# Why the Poole-Frenkel field slope is twice the Schottky slope

Leakage through an interconnect dielectric can start at a metal line or at a trap inside the film. In both cases an applied field lowers the barrier by an amount proportional to its square root. The problems below derive the two coefficients, turn them into plot slopes, and apply them to a model of dense SiCOH.

**Conventions.** The elementary charge $q$ is positive, $F$ is the magnitude of a uniform field, and $k_BT$ is the thermal energy. Barrier lowerings are energies. The permittivity is $\varepsilon=\varepsilon_0\varepsilon_\infty$, with $\varepsilon_\infty$ the high-frequency relative permittivity. This choice rests on the premise that electronic polarisation follows the escaping electron while the ions stay in place.

## Problem 1: Two attractions

An electron sits in a dielectric that fills the half-space beside a plane, perfectly conducting metal.

(a) Find its image energy at distance $x$ from the metal.

(b) Find its energy at distance $r$ from a trap, deep in the dielectric, that has charge $+q$ once the electron has left.

Take the energy as zero at infinite distance.

**Predict first:** the image charge is $+q$ at distance $2x$ from the electron. Is the image energy that of two fixed charges at this separation?

### Solution

(a) The attractive force is

$$\frac{q^2}{4\pi\varepsilon(2x)^2}=\frac{q^2}{16\pi\varepsilon x^2}.$$

The work needed to carry the electron from $x$ to infinity gives

$$U_{\rm im}(x)=-\int_x^\infty\frac{q^2}{16\pi\varepsilon u^2}\,du=-\frac{q^2}{16\pi\varepsilon x}.$$

Two fixed charges at separation $2x$ would have the energy $-q^2/(8\pi\varepsilon x)$, which is twice as deep. The image recedes as the electron does, so the separation grows by $2\,dx$ while the force does work over $dx$. This supplies the extra factor $1/2$.

(b) The trap's charge stays in place, so

$$U_{\rm tr}(r)=-\frac{q^2}{4\pi\varepsilon r}.$$

Both energies have the form $-C/x$, with

$$C_S=\frac{q^2}{16\pi\varepsilon},\qquad C_{PF}=\frac{q^2}{4\pi\varepsilon}=4C_S.$$

**Pause and predict:** the strengths differ by a factor of four. Will the barrier lowerings differ by four as well?

## Problem 2: The top of the barrier

A field pulls the electron away from its centre of attraction. Along the direction of the pull, the energy is

$$U(x)=-\frac{C}{x}-qFx .$$

Find the position of the barrier top and its depth below the zero-field band edge, $U=0$.

### Solution

The slope vanishes where the attraction balances the pull:

$$\frac{dU}{dx}=\frac{C}{x^2}-qF=0\quad\Rightarrow\quad x_m=\sqrt{\frac{C}{qF}} .$$

The second derivative, $-2C/x^3$, is negative, so this point is a maximum. There the two terms are equal, each contributing $-\sqrt{CqF}$. The lowering is therefore

$$\Delta=-U(x_m)=2\sqrt{CqF}.$$

The lowering grows as the square root of $C$. Four times the strength gives twice the lowering.

**Pause and predict:** an electron can leave a trap in any direction. Does the barrier top on the field axis still set the lowest way out?

## Problem 3: The factor of two

(a) Show that the barrier top of the trap is a saddle point in three dimensions.

(b) Write both lowerings as $\Delta=\beta\sqrt F$ and find the ratio of the coefficients.

### Solution

(a) Let $z$ run along the pull and $\rho$ across it. Then

$$U=-\frac{C_{PF}}{\sqrt{z^2+\rho^2}}-qFz .$$

At fixed $z$, a step off the axis weakens the attraction and raises $U$. The transverse curvature on the axis is $C_{PF}/z^3>0$. The point is thus a maximum along the axis and a minimum across it, which makes it a saddle. It is the lowest pass out of the trap.

(b) Inserting the two strengths into $\Delta=2\sqrt{CqF}$ gives

$$\beta_S=\sqrt{\frac{q^3}{4\pi\varepsilon}},\qquad
\beta_{PF}=\sqrt{\frac{q^3}{\pi\varepsilon}},$$

and hence

$$\boxed{\beta_{PF}=2\beta_S}$$

for the same $\varepsilon$. The position $x_m$ also scales as $\sqrt C$, so the trap's barrier top lies twice as far from its centre as the metal's does from the interface.

**Pause and predict:** which quantity must be plotted against $\sqrt F$ to make each coefficient appear as a slope?

## Problem 4: From lowering to slope

For thermionic emission from the metal over a zero-field barrier $\phi_B$, take

$$J_S=A T^2\exp\!\left[-\frac{\phi_B-\beta_S\sqrt F}{k_BT}\right],$$

with $A$ independent of field.

For trap-limited conduction take $J_{PF}=q\mu nF$, with a field-independent mobility $\mu$. Let the free-electron density $n$ be proportional to the trap's emission rate

$$e(F)=\nu\exp\!\left[-\frac{\phi_t-\beta_{PF}\sqrt F}{k_BT}\right],$$

where $\nu$ and the zero-field depth $\phi_t$ do not depend on the field. Find the slopes against $\sqrt F$ at fixed temperature.

### Solution

For the metal,

$$\frac{d\ln J_S}{d\sqrt F}=\frac{\beta_S}{k_BT}.$$

For the trap, dividing by $F$ removes the drift factor:

$$\frac{d\ln(J_{PF}/F)}{d\sqrt F}=\frac{\beta_{PF}}{k_BT}=2\,\frac{\beta_S}{k_BT}.$$

The factor of two thus relates the slope of $\ln(J/F)$ for the trap to the slope of $\ln J$ for the metal. If $\ln J$ is plotted for the trap too, then $\ln F=2\ln\sqrt F$ adds a term:

$$\frac{d\ln J_{PF}}{d\sqrt F}=\frac{\beta_{PF}}{k_BT}+\frac{2}{\sqrt F}.$$

**Pause and predict:** the solution used $n\propto e(F)$. What happens if the empty traps that recapture electrons are themselves created by emission?

## Problem 5: When the slope is halved

A film holds $N_D$ traps per volume, neutral when occupied and charged $+q$ when empty. It also holds $N_A<N_D$ deep acceptors per volume, each of which has permanently taken one electron from a trap. Let the capture coefficient $c$ be independent of field. Find the slope of $\ln n$ in steady state.

### Solution

Neutrality sets the density of empty traps to $n+N_A$. With $M=N_D-N_A$, the density of occupied traps is $M-n$. Emission balances capture:

$$e(F)(M-n)=c\,n(n+N_A)
\quad\Rightarrow\quad
\frac{e(F)}{c}=\frac{n(n+N_A)}{M-n}.$$

Differentiating the logarithm of the right side gives

$$\xi\equiv\frac{d\ln e}{d\ln n}=1+\frac{n}{n+N_A}+\frac{n}{M-n},$$

so that

$$\frac{d\ln n}{d\sqrt F}=\frac{\beta_{PF}}{\xi k_BT}.$$

Two limits follow:

- **Compensated traps**, $n\ll N_A$ and $n\ll M$: $\xi\to1$. The density of empty traps is nearly fixed, $n\propto e$, and the full slope $\beta_{PF}/k_BT$ appears.
- **Uncompensated traps**, $N_A=0$ and $n\ll N_D$: $\xi\to2$. Each emitted electron leaves an empty trap behind, $n\propto\sqrt e$, and the slope is $\beta_{PF}/(2k_BT)=\beta_S/k_BT$.

The ratio of the barrier coefficients is 2 in both limits. The ratio of the plot slopes is $2/\xi$, which tends to 2 with compensation and to 1 without it.

**Pause and predict:** at equal field, the trap's lowering is twice the metal's. How are the two factors $\exp(\Delta/k_BT)$ related?

## Problem 6: A model of dense SiCOH

Represent dense SiCOH by a uniform dielectric with an assumed $\varepsilon_\infty=$ 2.1. The field is 2 MV/cm and the temperature is 400 K. Give the metal barrier and the trap depth the same assumed zero-field value, 1.2 eV. Compare the two emission processes, using compensated traps.

### Solution

The formulas for $x_m$, $\Delta$ and the slopes give:

| Quantity | Metal | Trap |
|---|---:|---:|
| Distance to barrier top, nm | 0.926 | 1.85 |
| Lowering $\Delta$, eV | 0.370 | 0.741 |
| Remaining barrier, eV | 0.830 | 0.459 |
| Factor $\exp(\Delta/k_BT)$ | 4.63 × 10⁴ | 2.15 × 10⁹ |
| Slope $\beta/k_BT$, (cm/MV)$^{1/2}$ | 7.60 | 15.2 |

Both remaining barriers are positive, so emission over a barrier is defined for both centres. Doubling the lowering squares the exponential factor: $\exp(2\Delta_S/k_BT)=[\exp(\Delta_S/k_BT)]^2$.

The energy $U$ is plotted against the distance $x$ from the metal or the trap, along the pull of the field, for $F=$ 2 MV/cm and $\varepsilon_\infty=$ 2.1. The trap's barrier top lies twice as far out as the metal's and twice as far below the zero-field band edge.

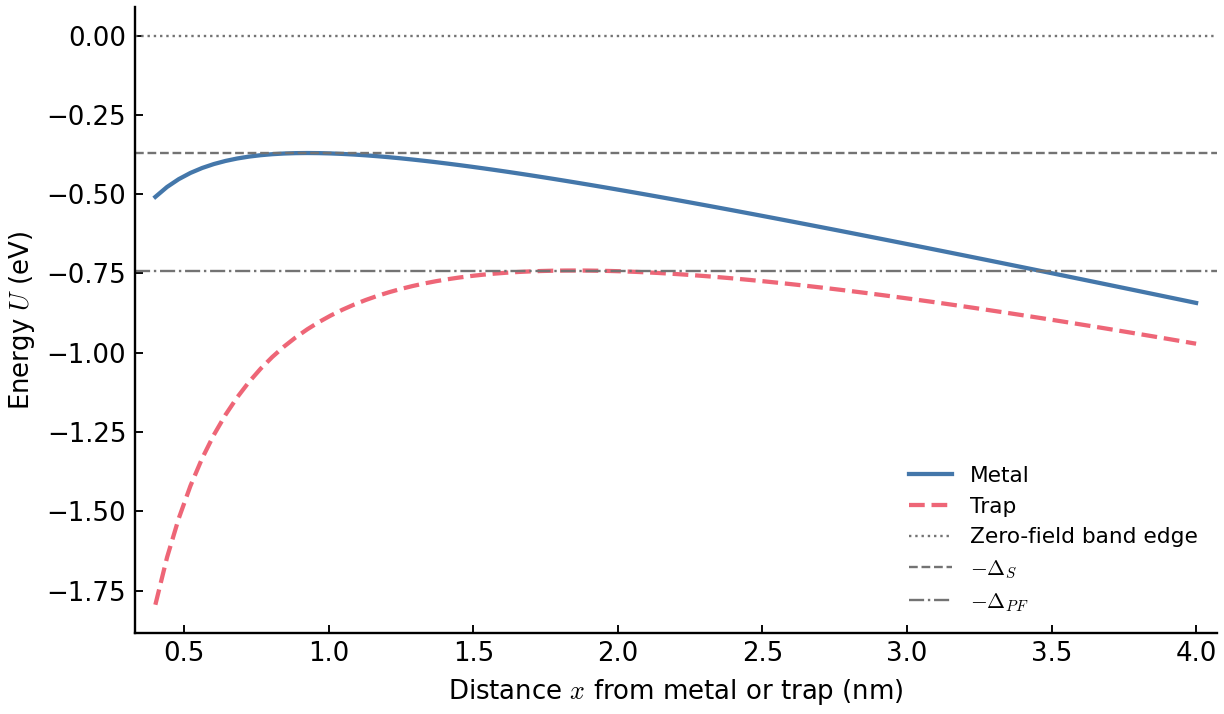

**Pause and predict:** suppose a slope is known and the permittivity is inferred from it. By what factor does the answer change if a trap is mistaken for a metal contact?

## Problem 7: Reading a leakage curve

Two made-up readings bracket the field of Problem 6, at the same temperature:

| Field, MV/cm | Current density, A/cm² |
|---:|---:|
| 1.8 | 2 × 10⁻⁹ |
| 2.2 | 2.1 × 10⁻⁸ |

Infer $\varepsilon_\infty$ from each of three models: Schottky emission, compensated traps and uncompensated traps. Which result agrees with the assumed value of the model film?

### Solution

Each model predicts a straight line in its own coordinates, so two points fix its slope:

$$s_S=\frac{\ln(J_2/J_1)}{\sqrt{F_2}-\sqrt{F_1}},\qquad
s_{PF}=\frac{\ln(J_2/J_1)-\ln(F_2/F_1)}{\sqrt{F_2}-\sqrt{F_1}}.$$

The values are $s_S=$ 16.6 and $s_{PF}=$ 15.2, both in (cm/MV)$^{1/2}$. Setting each slope equal to its model's prediction and solving for the permittivity gives:

| Model | Formula for $\varepsilon_\infty$ | Result |
|---|---|---:|
| Schottky | $q^3/[4\pi\varepsilon_0(s_Sk_BT)^2]$ | 0.440 |
| Compensated traps | $q^3/[\pi\varepsilon_0(s_{PF}k_BT)^2]$ | 2.10 |
| Uncompensated traps | $q^3/[4\pi\varepsilon_0(s_{PF}k_BT)^2]$ | 0.525 |

The compensated-trap result agrees with the assumed $\varepsilon_\infty$ to within 5 percent. The other two results lie below 1, and so below the assumed value. Of the three models, the made-up readings therefore match compensated Poole-Frenkel conduction.

The prediction can now be checked. For one and the same slope $s$, the compensated-trap formula gives four times the permittivity of the Schottky formula, because $\varepsilon$ varies as $\beta^{-2}$ times a prefactor that is four times larger for the trap. In the readings, the ratio of the first two results is 4.78 instead of 4, since dividing $J$ by $F$ makes $s_{PF}$ smaller than $s_S$.